\section*{Slow partial-wave convergence of the two-electron contact term}

\subsection*{Conventions}

Hartree atomic units are used, and $\alpha$ is the fine-structure constant. Two electrons move about a fixed point nucleus of charge $Z$ with the Hamiltonian
\begin{equation}
H=H_0+\frac{\lambda}{r_{12}},\qquad
H_0=-\frac12\left(\nabla_1^2+\nabla_2^2\right)-\frac{Z}{r_1}-\frac{Z}{r_2},
\end{equation}
where $\lambda$ counts orders of the repulsion and has the physical value 1. The spatial function $\psi$ of a singlet S state is taken real and normalised. It depends on $r_1$, $r_2$ and the angle $\theta$ between the position vectors. A function $f$ of these variables has the partial-wave expansion
\begin{equation}
f=\sum_{l=0}^{\infty}f_l(r_1,r_2)\,P_l(\cos\theta).
\end{equation}
Truncation at $L$ keeps the terms $l\le L$ and places no restriction on the radial functions. A subscript $c$ denotes the value at coalescence, $r_1=r_2=r$ and $\theta=0$, where every $P_l$ equals 1. The contact term and the two-electron Darwin energy are
\begin{equation}\label{eq:def}
\langle\delta\rangle\equiv\langle\psi|\delta(\mathbf r_{12})|\psi\rangle=\int\psi_c(r)^2\,d^3r,
\qquad E_D=-\pi\alpha^2\langle\delta\rangle .
\end{equation}
The spin--spin contact interaction is not counted in $E_D$.

\subsection*{Statement}

\textbf{1. Leading error.} Write
\begin{equation}\label{eq:split}
\psi=\tfrac12 r_{12}\,\Phi(r_1,r_2)+\chi,\qquad \Phi(r,r)=\psi_c(r),
\end{equation}
so that the first term carries the slope $\psi_c/2$ required by Kato's cusp condition. With $\|u\|^2=\int u^2\,d^3r$, take two premises:
(i) the partial-wave series of $\chi$ converges to $\chi_c$ at coalescence, and its tail $\tau_L(r)=\sum_{l>L}\chi_l(r,r)$ obeys $L\|\tau_L\|\to0$;
(ii) $\|\psi_c\|$, $\|r\psi_c\|$ and the mean squared orbital angular momentum $\langle\boldsymbol\ell_1^2\rangle$ of one electron are finite.
Then the truncated and renormalised function gives a contact term $\langle\delta\rangle_L$ with
\begin{equation}\label{eq:general}
\Delta_L\equiv\langle\delta\rangle_L-\langle\delta\rangle
=\frac{1}{L+1}\int r\,\psi_c(r)^2\,d^3r+o(L^{-1}).
\end{equation}
For $\|\psi_c\|\ne0$ this is an overestimate at large $L$.

\textbf{2. Bounds for the ground state.} For the $1s^2$ state to first order in $\lambda$, premise (i) is not needed. Let the first-order function be determined variationally among the waves $l\le L$, and let $\Delta_L^{(1)}$ be the resulting error in the coefficient of $\lambda$ in $\langle\delta\rangle$. For every $L\ge1$,
\begin{equation}\label{eq:bounds}
0<I_0\,(T_L-B_L)\le\Delta_L^{(1)}\le I_0\,T_L,\qquad I_0=\frac{3Z^2}{32\pi},
\end{equation}
where $I_0$ is the integral in \eqref{eq:general} for the hydrogenic $1s^2$ function and
\begin{equation}\label{eq:T}
T_L=\frac{4(L+1)}{(2L+1)(2L+3)}=\frac{1}{L+1}+O(L^{-3}),
\end{equation}
\begin{equation}\label{eq:B}
B_L=\frac{2\,[5(L+1)^2+1]}{3L(L+1)(L+2)(2L+1)(2L+3)}=\frac{5}{6L^3}+O(L^{-4}).
\end{equation}

\textbf{3. Effect of an $r_{12}$ term.} Let the first-order function contain, besides the waves $l\le L$, the untruncated term $\tfrac12r_{12}\psi_0$, where $\psi_0$ is the hydrogenic $1s^2$ function. The corresponding error then obeys
\begin{equation}\label{eq:r12bound}
-I_0B_L\le\widetilde\Delta_L^{(1)}\le0 .
\end{equation}
By \eqref{eq:def}, the first-order Darwin energy is therefore too negative by an amount proportional to $L^{-1}$ at large $L$ without the $r_{12}$ term, and its error is $O(L^{-3})$ with that term.

\subsection*{Partial waves of $r_{12}$}

Let $r_<$ and $r_>$ be the smaller and the larger radius, $t=r_</r_>$ and $x=\cos\theta$. Multiply the Laplace expansion $1/r_{12}=r_>^{-1}\sum_l t^lP_l(x)$ by $r_{12}^2=r_>^2(1+t^2-2tx)$ and use the recurrence $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$. The coefficient of $P_l$ is
\begin{equation}\label{eq:r12l}
\begin{aligned}
(r_{12})_l&=r_>\left[(1+t^2)t^l-\frac{2l}{2l-1}\,t^l-\frac{2l+2}{2l+3}\,t^{l+2}\right]\\
&=r_>\left[\frac{t^{l+2}}{2l+3}-\frac{t^l}{2l-1}\right].
\end{aligned}
\end{equation}
Both sides are continuous in $t$, so the formula extends to $t=1$:
\begin{equation}\label{eq:diag}
(r_{12})_l\big|_{r_1=r_2=r}=-\frac{4r}{q_l},\qquad q_l=(2l-1)(2l+3).
\end{equation}
Since $4/q_l=1/(2l-1)-1/(2l+3)$, the tail telescopes:
\begin{equation}\label{eq:tail}
\sum_{l>L}\frac{4}{q_l}=\frac{1}{2L+1}+\frac{1}{2L+3}=T_L .
\end{equation}
The $l=0$ term of \eqref{eq:diag} is $4r/3$, and the other terms add up to $-rT_0=-4r/3$. The full series thus vanishes at coalescence, as $r_{12}$ does, whereas the series truncated at $L$ leaves the positive value $rT_L$.

\subsection*{Proof of statement 1}

Because $\Phi$ does not depend on $\theta$, the partial waves of \eqref{eq:split} are $\psi_l=\tfrac12\Phi\,(r_{12})_l+\chi_l$. Subtracting the waves $l>L$ and using \eqref{eq:diag} and \eqref{eq:tail} gives the truncated function at coalescence,
\begin{equation}
\psi_{L,c}=\psi_c\left(1+\tfrac12\,rT_L\right)-\tau_L .
\end{equation}
Squaring and integrating gives
\begin{equation}\label{eq:square}
\begin{aligned}
\|\psi_{L,c}\|^2-\|\psi_c\|^2={}&T_L\int r\psi_c^2\,d^3r+\tfrac14T_L^2\|r\psi_c\|^2\\
&-2\int\tau_L\psi_c\left(1+\tfrac12rT_L\right)d^3r+\|\tau_L\|^2 .
\end{aligned}
\end{equation}
The second term on the right is $O(L^{-2})$ by premise (ii). The last two are $o(L^{-1})$ by both premises and the Cauchy--Schwarz inequality.

It remains to renormalise. The partial waves are mutually orthogonal eigenfunctions of $\boldsymbol\ell_1^2$ with eigenvalues $l(l+1)$. The squared norm $\eta_L$ of the discarded part therefore obeys $(L+1)(L+2)\,\eta_L\le\langle\boldsymbol\ell_1^2\rangle$, and division by $1-\eta_L$ changes the contact term by $O(L^{-2})$. The first term of \eqref{eq:square}, together with \eqref{eq:T}, then gives \eqref{eq:general}.

\subsection*{Proof of statements 2 and 3}

\textbf{Decoupling.} The unperturbed function is $\psi_0=(Z^3/\pi)\,e^{-Z(r_1+r_2)}$, with energy $E_0=-Z^2$. Its coalescence moments are
\begin{equation}\label{eq:moments}
m_k=\int r^k\psi_{0,c}^2\,d^3r=\frac{4Z^6}{\pi}\,\frac{(k+2)!}{(4Z)^{k+3}},
\end{equation}
so that $m_0=Z^3/(8\pi)$ and $m_1=Zm_2=I_0$. Write $\psi=\psi_0(1+\lambda F)+O(\lambda^2)$ with $\langle\psi_0|F|\psi_0\rangle=0$, which preserves the norm to first order. Then
\begin{equation}\label{eq:dl}
\langle\delta\rangle=m_0+\lambda\sum_l d_l+O(\lambda^2),\qquad
d_l=2\int\psi_{0,c}^2\,F_l(r,r)\,d^3r .
\end{equation}
With $E_1=\langle\psi_0|r_{12}^{-1}|\psi_0\rangle$, the function $F$ minimises the Hylleraas functional
\begin{equation}
J[F]=\langle\psi_0F|H_0-E_0|\psi_0F\rangle+2\langle\psi_0F|r_{12}^{-1}-E_1|\psi_0\rangle .
\end{equation}
Neither $H_0$ nor $\psi_0$ couples different $l$, so $J$ is a sum of independent terms, one for each $F_l$; the orthogonality condition fixes an additive constant in $F_0$. Minimisation among the waves $l\le L$ therefore reproduces the $F_l$ of the untruncated problem, and
\begin{equation}\label{eq:err}
\Delta_L^{(1)}=-\sum_{l>L}d_l .
\end{equation}

\textbf{Removal of the cusp.} With $\partial_i=\partial/\partial r_i$, the stationarity condition of $J$, divided by $\psi_0$, reads
\begin{equation}
-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)F+Z(\partial_1+\partial_2)F=E_1-\frac{1}{r_{12}} .
\end{equation}
Put $F=\tfrac12r_{12}+G$. Since $\nabla_i^2r_{12}=2/r_{12}$, the Coulomb singularity cancels. For $l\ge1$ the constant $E_1$ does not contribute, and the partial waves of $G$ satisfy
\begin{equation}\label{eq:G}
M_lG_l=S_l\equiv-\frac Z2(\partial_1+\partial_2)(r_{12})_l,
\end{equation}
where
\begin{equation}
M_l=\sum_{i=1}^{2}\left[-\frac12\partial_i^2-\frac{1}{r_i}\partial_i+Z\partial_i\right]+V_l,\qquad
V_l=\frac{l(l+1)}{2}\left(\frac1{r_1^2}+\frac1{r_2^2}\right).
\end{equation}
Differentiating \eqref{eq:r12l} and factorising, with $s=1-t$, gives
\begin{equation}
\begin{aligned}
S_l&=\frac Z2\left[\frac{l\,t^{l-1}-(l-1)t^l}{2l-1}-\frac{(l+2)t^{l+1}-(l+1)t^{l+2}}{2l+3}\right]\\
&=\frac{Z(1+t)\,t^{l-1}}{2q_l}\left[2+(2l-1)s+(2l-1)(l+1)s^2\right].
\end{aligned}
\end{equation}
This is non-negative. The binomial series gives $t^{-l}\ge1+ls+\tfrac12l(l+1)s^2$, so the last bracket is at most $4t^{-l}$, by comparison of the coefficients of each power of $s$. Also $1+t\le\tfrac54(1+t^2)$, because $5t^2-4t+1$ has no real zero. Hence
\begin{equation}\label{eq:Sbound}
0\le S_l\le\frac{5Z}{2q_l}\left(t+\frac1t\right).
\end{equation}

\textbf{Comparison principle.} With the weight $w=r_1^2r_2^2\psi_0^2$, integration by parts gives
\begin{equation}
\int w\,u\,M_lv\,dr_1dr_2=\int w\left[\tfrac12\sum_i\partial_iu\,\partial_iv+V_l\,uv\right]dr_1dr_2
\end{equation}
for functions $u$ and $v$ such that $\psi_0uP_l$ and $\psi_0vP_l$ have finite norm and kinetic energy. Suppose $M_lv\ge0$ and choose $u=\min(v,0)$. The left side is then non-positive, while the right side is the integral of $w[\tfrac12\sum_i(\partial_iu)^2+V_lu^2]$ with $V_l>0$. Thus $u=0$, which means $v\ge0$.

Applied to $v=G_l$, the principle gives $G_l\ge0$. For an upper bound, note that
\begin{equation}
M_l(r_1r_2)=\tfrac12(l-1)(l+2)\left(t+\frac1t\right)+Z(r_1+r_2).
\end{equation}
For $l\ge2$ define
\begin{equation}\label{eq:cl}
c_l=\frac{5}{(l-1)(l+2)\,q_l}=\frac{1}{(l-1)(l+2)}-\frac{4}{q_l}.
\end{equation}
By \eqref{eq:G} and \eqref{eq:Sbound}, $v=Zc_lr_1r_2-G_l$ obeys $M_lv\ge0$. Therefore
\begin{equation}\label{eq:Gbound}
0\le G_l\le Zc_l\,r_1r_2\qquad(l\ge2).
\end{equation}
The source $S_l$ is bounded, so $G_l$ is continuous for $r_1,r_2>0$ by elliptic regularity, and \eqref{eq:Gbound} holds on the line $r_1=r_2$. Since $c_l=O(l^{-4})$ and $|P_l|\le1$, the series of $G$ converges uniformly on bounded sets. With \eqref{eq:tail}, this justifies the termwise evaluation in \eqref{eq:dl}.

\textbf{Summation.} Insert $F_l=\tfrac12(r_{12})_l+G_l$ into \eqref{eq:dl}. Equations \eqref{eq:diag}, \eqref{eq:moments} and \eqref{eq:Gbound} give, for $l\ge2$,
\begin{equation}\label{eq:inc}
d_l=-\frac{4I_0}{q_l}+g_l,\qquad
0\le g_l\equiv2\int\psi_{0,c}^2\,G_l(r,r)\,d^3r\le2c_lI_0 .
\end{equation}
Because $(l-1)(l+2)\ge4$, we have $2c_l<4/q_l$. Every such $d_l$ is thus negative, and $\Delta_L^{(1)}$ decreases monotonically to zero for $L\ge1$. Both parts of \eqref{eq:cl} telescope:
\begin{equation}
2\sum_{l>L}c_l=\frac23\left(\frac1L+\frac1{L+1}+\frac1{L+2}\right)-2T_L=B_L<T_L .
\end{equation}
Summing \eqref{eq:inc} over $l>L$ and using \eqref{eq:err} proves \eqref{eq:bounds}.

Now let the trial function for $F$ be $\tfrac12r_{12}$ plus free waves with $l\le L$. Minimisation of $J$ again returns the untruncated $F_l$ for $l\le L$, while each higher wave is $\tfrac12(r_{12})_l$ and lacks just $G_l$. Hence $\widetilde\Delta_L^{(1)}=-\sum_{l>L}g_l$, and \eqref{eq:inc} proves \eqref{eq:r12bound}.

\subsection*{Numerical illustration: Fe$^{24+}$}

Take $Z=26$ and $\lambda=1$, with $E_D$ defined by \eqref{eq:def} and expanded to first order in the repulsion. The zeroth-order Darwin energy is $-\alpha^2Z^3/8$ hartree, or −3.18 eV. The scale of the truncation error is
\begin{equation}
K=\pi\alpha^2I_0=\frac{3\alpha^2Z^2}{32},
\end{equation}
which is 91.8 meV. Without the $r_{12}$ term, $E_D$ lies below its untruncated value by an amount between $K(T_L-B_L)$ and $KT_L$. With that term, it lies above the untruncated value by at most $KB_L$. The rounded bounds are:

\begin{center}
\begin{tabular}{rccc}
\hline
$L$ & $K(T_L-B_L)$ (meV) & $KT_L$ (meV) & $KB_L$ (meV)\\
\hline
1 & 34.7 & 49.0 & 14.3\\
2 & 28.1 & 31.5 & 3.35\\
3 & 22.0 & 23.3 & 1.31\\
5 & 15.0 & 15.4 & 0.369\\
10 & 8.31 & 8.37 & 0.0582\\
\hline
\end{tabular}
\end{center}

For a tolerance of 1 meV, the expansion without the $r_{12}$ term must be carried to $L=91$: there the upper bound is below the tolerance, while one wave earlier the lower bound still exceeds it. With the term $\tfrac12r_{12}\psi_0$ included, $L=4$ suffices.

The magnitude of the truncation error in the first-order Darwin energy obeys the bounds plotted for $Z=26$ on logarithmic axes, with $L$ drawn as a continuous variable. Without the $r_{12}$ term, the error lies between $K(T_L-B_L)$ and $KT_L$, which merge and fall only as $L^{-1}$. With that term, it is at most $KB_L$, which falls as $L^{-3}$ at large $L$ and is below the tolerance of 1 meV already at $L=4$, against $L=91$ without it.

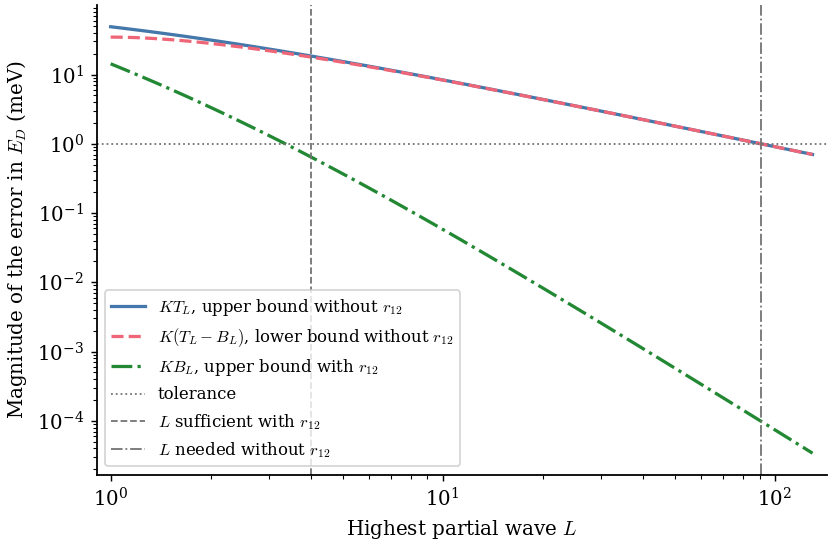

